# Appendix: Endurance and write speed for activated switching and failure

## 1. Definitions and premises

A resistive memory cell is written by rectangular voltage pulses of duration $t_p$. The cell can switch during a pulse, and it can also fail for good. The derivation relates the number of write pulses to failure to the write time. It rests on the following premises.

**P1. Constant stress.** During a pulse, the voltage across the active region and its absolute temperature $T$ are constant. They have the same values in every pulse. The temperature $T$ is that of the active region during the pulse, including Joule heating.

**P2. Switching.** Under the write stress, a cell that has not yet switched does so at the constant rate $1/t_w$, with

$$t_w=t_0\exp\!\left(\frac{U_s}{kT}\right),\qquad U_s>0. \tag{1}$$

Here $k$ is the Boltzmann constant and $t_0$ is the attempt time. The barrier $U_s$ is the one that remains under the write stress, so any lowering by the field is already contained in it. Return to the old state within the same pulse is excluded.

**P3. Failure.** Under the same stress, an intact cell fails at the constant rate $1/t_F$, with

$$t_F=t_0\exp\!\left(\frac{U_f}{kT}\right),\qquad U_f>0. \tag{2}$$

The attempt time and the temperature are those of equation (1). The failure rate is the same before and after the cell has switched within a pulse, and it doesn't depend on the number of earlier pulses.

**P4. Rest.** Between pulses the cell neither fails nor recovers.

**P5. Pulse length.** The pulse lasts for the characteristic switching time, $t_p=t_w$. Section 5 replaces this premise by a freely chosen switching probability.

The barrier ratio is written as

$$r=\frac{U_f}{U_s}. \tag{3}$$

Each pulse counts as one write pulse, whether or not the cell switches in it. A set pulse followed by a reset pulse therefore counts as two.

## 2. From the failure rate to a number of pulses

Let $\tau$ be the stress time accumulated over all pulses, and let $S(\tau)$ be the probability that the cell is still intact at $\tau$. By P4, the time between pulses doesn't enter. By P3, an intact cell fails in the next interval $d\tau$ with probability $d\tau/t_F$. Hence

$$S(\tau+d\tau)=S(\tau)\left(1-\frac{d\tau}{t_F}\right)
\quad\Longrightarrow\quad \frac{dS}{d\tau}=-\frac{S}{t_F}.$$

With $S(0)=1$, the solution is

$$S(\tau)=\exp\!\left(-\frac{\tau}{t_F}\right). \tag{4}$$

The probability density of the failure time is $-dS/d\tau$, and its mean follows as

$$\langle\tau\rangle=\int_0^\infty \frac{\tau}{t_F}\,e^{-\tau/t_F}\,d\tau=t_F. \tag{5}$$

Thus $t_F$ is the mean stress time to failure. The endurance is defined as this time measured in pulse lengths:

$$N=\frac{t_F}{t_p}. \tag{6}$$

After $n$ pulses the accumulated stress time is $nt_p$, so equation (4) becomes

$$S_n=\exp\!\left(-\frac{n}{N}\right). \tag{7}$$

In a population of identical, independent cells, $N$ is the number of pulses at which the expected intact fraction has dropped to $1/e$. An expected failed fraction $q$ corresponds to

$$n_q=N\ln\frac{1}{1-q}. \tag{8}$$

If $n_q$ is not an integer, the next larger integer is the first pulse count at which the expected failed fraction reaches $q$.

The ratio $N$ can also be compared with the mean index $\bar n$ of the pulse in which failure occurs. Let $x=t_p/t_F=1/N$. A cell survives one pulse with probability $e^{-x}$, and it fails in pulse $n$ after surviving $n-1$ pulses. The geometric series gives

$$\bar n=\sum_{n=1}^{\infty}n\,e^{-(n-1)x}\left(1-e^{-x}\right)
=\frac{1}{1-e^{-x}}
=\frac12+\frac12\coth\frac{x}{2}. \tag{9}$$

For $y>0$, the inequality $\tanh y<y$ gives $\coth y>1/y$. Also,

$$\coth y=1+\frac{2}{e^{2y}-1}<1+\frac1y,$$

because $e^{2y}-1>2y$. Setting $y=x/2$ in equation (9) yields

$$N+\frac12<\bar n<N+1. \tag{10}$$

The mean index of the fatal pulse therefore exceeds $N$ by more than half a pulse and by less than one pulse. This bound holds for every positive $N$.

## 3. Elimination of the thermal energy

The logarithm of equation (1) gives

$$\ln\frac{t_w}{t_0}=\frac{U_s}{kT}
\quad\Longrightarrow\quad
\frac{1}{kT}=\frac{1}{U_s}\ln\frac{t_w}{t_0}. \tag{11}$$

The same $kT$ stands in equation (2), because both processes run under the same stress. Inserting equation (11) there gives

$$t_F=t_0\exp\!\left(\frac{U_f}{U_s}\ln\frac{t_w}{t_0}\right)
=t_0\left(\frac{t_w}{t_0}\right)^{r}. \tag{12}$$

By P5, the pulse length is $t_w$. Dividing equation (12) by $t_w$ removes one power of $t_w/t_0$:

$$N=\frac{t_F}{t_w}
=\frac{t_0}{t_w}\left(\frac{t_w}{t_0}\right)^{r}.$$

The result is

$$\boxed{N=\left(\frac{t_w}{t_0}\right)^{U_f/U_s-1}} \tag{13}$$

Since $U_s>0$, the base $t_w/t_0$ is greater than one. Three cases follow:

- For $U_f>U_s$, the exponent is positive and $N>1$.
- For $U_f=U_s$, the two characteristic times coincide and $N=1$.
- For $U_f<U_s$, the exponent is negative and $N<1$, so the mean stress time to failure is shorter than one pulse.

Solving equation (13) for the barrier ratio gives the condition for a required endurance $N$ at a chosen write time:

$$\frac{U_f}{U_s}=1+\frac{\ln N}{\ln(t_w/t_0)}. \tag{14}$$

For a fixed $N>1$, a shorter write time makes the denominator smaller. The required barrier ratio then rises.

## 4. What is held fixed when the write speed changes

Equation (13) relates $N$ and $t_w$ at one operating point. It becomes a power law with exponent $r-1$ across several operating points if $r$ and $t_0$ are the same at all of them. Two ways of changing the write speed show what this condition means.

### Change of temperature at fixed barriers

Let $U_s$, $U_f$ and $t_0$ be fixed while $T$ changes. The ratio $r$ is then constant, and two operating points $a$ and $b$ obey

$$\frac{N_b}{N_a}=\left(\frac{t_{w,b}}{t_{w,a}}\right)^{r-1}. \tag{15}$$

The direction of the trade-off follows from the temperature derivatives of equations (1) and (2):

$$\frac{d\ln t_w}{dT}=-\frac{U_s}{kT^2},\qquad
\frac{d\ln t_F}{dT}=-\frac{U_f}{kT^2}. \tag{16}$$

Heating shortens both times. If $U_f>U_s$, it shortens the failure time by the larger factor. Faster writing by heating then lowers the number of pulses to failure.

### Change of voltage at fixed temperature

Now let $T$ and $t_0$ be fixed, and let the pulse voltage $V$ lower both barriers linearly:

$$U_s=E_s-g_sV,\qquad U_f=E_f-g_fV,\qquad g_s>0,\quad g_f\ge 0. \tag{17}$$

The energies $E_s$ and $E_f$ are the barriers extrapolated to zero voltage. The voltage is restricted to the range in which $U_s$ and $U_f$ are positive. With $L=\ln(t_w/t_0)$, equation (1) gives

$$V=\frac{E_s-kT\,L}{g_s}. \tag{18}$$

Let $\rho=g_f/g_s$. Inserting equation (18) into the failure barrier leads to

$$\frac{U_f}{kT}=\frac{E_f-\rho E_s}{kT}+\rho L.$$

Since $\ln N=U_f/(kT)-L$, the endurance is

$$N=\exp\!\left(\frac{E_f-\rho E_s}{kT}\right)
\left(\frac{t_w}{t_0}\right)^{\rho-1}. \tag{19}$$

This is again a power law in $t_w$, but its exponent is set by the ratio of the voltage coefficients. Equation (13) remains true at each voltage, with $r$ taken at that voltage. The change of $r$ along the path is

$$\frac{dr}{dV}=\frac{g_sE_f-g_fE_s}{(E_s-g_sV)^2}. \tag{20}$$

The ratio $r$ is constant if and only if $g_f/g_s=E_f/E_s$. In that case $\rho=r$, the exponential prefactor in equation (19) equals one, and equation (19) reduces to equation (13).

If instead $\rho<1$, the exponent in equation (19) is negative. Raising the voltage then shortens $t_w$ and increases $N$, because the voltage lowers the switching barrier more than the failure barrier.

## 5. Pulses with a chosen switching probability

By P2, the probability that the cell has not switched by the end of a pulse is

$$\varepsilon=\exp\!\left(-\frac{t_p}{t_w}\right). \tag{21}$$

Premise P5 thus corresponds to $\varepsilon=1/e$. For another value between zero and one, the pulse length has to be

$$t_p=m\,t_w,\qquad m=\ln\frac1\varepsilon. \tag{22}$$

The failure process runs during the whole pulse. Equations (6) and (12) then give

$$N=\frac{t_F}{m\,t_w}
=\frac1m\left(\frac{t_w}{t_0}\right)^{r-1}. \tag{23}$$

Replacing $t_w$ by $t_p/m$ expresses the same endurance through the pulse length:

$$N=m^{-r}\left(\frac{t_p}{t_0}\right)^{r-1}. \tag{24}$$

At a fixed $\varepsilon$, the exponent of the write time is unchanged. The cost of a smaller $\varepsilon$ depends on what is held fixed. At fixed $t_w$, the pulse becomes longer and $N$ is divided by $m$. At fixed $t_p$, the stress must be raised to shorten $t_w$, and $N$ is divided by $m^r$ if $r$ stays constant. For $m=1$, both forms return equation (13).

## 6. Attempt times and full cycles

If failure has its own attempt time $t_{0f}$, equation (2) is replaced by $t_F=t_{0f}\exp[U_f/(kT)]$. The elimination of $kT$ proceeds as before and gives, for $t_p=t_w$,

$$N=\frac{t_{0f}}{t_0}\left(\frac{t_w}{t_0}\right)^{r-1}. \tag{25}$$

A constant ratio of attempt times changes the prefactor and leaves the exponent unchanged. With a common attempt time, equation (13) gives the sensitivities

$$\left(\frac{\partial\ln N}{\partial\ln t_0}\right)_{t_w,r}=-(r-1),\qquad
\left(\frac{\partial\ln N}{\partial r}\right)_{t_w,t_0}=\ln\frac{t_w}{t_0}. \tag{26}$$

A full cycle consists of one set pulse and one reset pulse. Let their endurances, each calculated for its own stress, be $N_1$ and $N_2$. If both pulses drive the same failure event, the survival probabilities multiply. After $n_c$ cycles the intact probability is

$$\exp\!\left[-n_c\left(\frac1{N_1}+\frac1{N_2}\right)\right].$$

The characteristic number of cycles is therefore

$$N_c=\left(\frac1{N_1}+\frac1{N_2}\right)^{-1}. \tag{27}$$

For equal pulses with $N_1=N_2=N$, this gives $N_c=N/2$.

## 7. Numerical illustration: a model HfO₂ cell

Consider a model cell with an HfO₂ switching layer, written by pulses of 10 ns. The assumed barrier ratio is $U_f/U_s=$ 2, the assumed common attempt time is 10⁻¹³ s, and the assumed temperature of the active region during the pulse is 600 K. The results belong to this model.

With $t_p=t_w$, the base of the power law is $t_w/t_0=$ 1.00 × 10⁵. Equation (11) gives the switching barrier under stress,

$$U_s=kT\ln\frac{t_w}{t_0},$$

which is 0.595 eV. The assumed ratio then sets the failure barrier to 1.19 eV. Equation (2) gives a mean stress time to failure of 1 ms, and equation (13) gives

$N=$ 1.00 × 10⁵ write pulses.

For equal set and reset pulses, this corresponds to 50000 full cycles. By equation (8), an expected failed fraction of 0.01 corresponds to 1005 pulses.

The table compares this operating point A with two others. The barriers and the attempt time are held fixed, and the temperature is adjusted to give the required $t_w$. Point B has a pulse of 1 ns with $t_p=t_w$. Point C keeps the pulse length of A but requires a non-switching probability of $\varepsilon=$ 0.001, so that $m=$ 6.91.

| Point | $t_p$ (ns) | $t_w$ (ns) | $T$ (K) | $t_F$ (ms) | $N$ |
|---|---:|---:|---:|---:|---:|
| A | 10 | 10 | 600 | 1 | 1.00 × 10⁵ |
| B | 1 | 1 | 750 | 0.0100 | 10000 |
| C | 10 | 1.45 | 721 | 0.0210 | 2100 |

From A to B, the write time is divided by 10 and the endurance by 10, as equation (15) requires for this barrier ratio. From A to C, the endurance is divided by $m^r=$ 47.7, in agreement with equation (24).

The endurance rises more steeply with the write time when the barrier ratio is larger. The curves show equation (13) for three barrier ratios, with $t_p=t_w$ and the attempt time held at 10⁻¹³ s. On the logarithmic axes each is a straight line of slope $r-1$, so faster writing costs the most endurance, as a factor, at the largest ratio, although that ratio gives the highest endurance throughout the range shown.

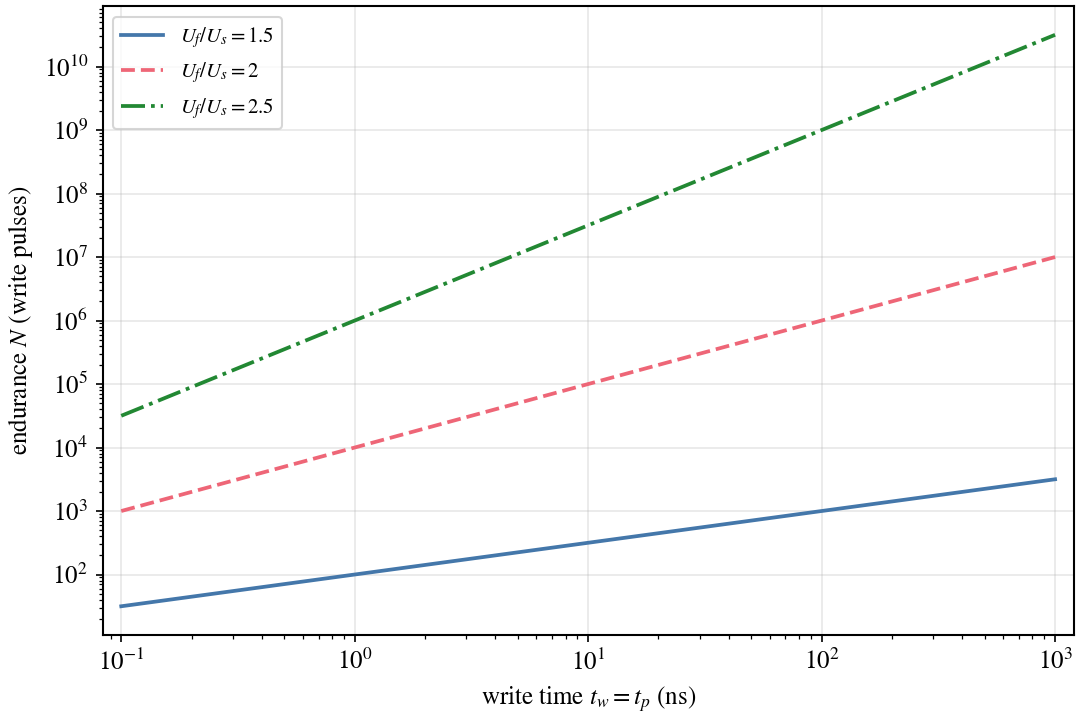

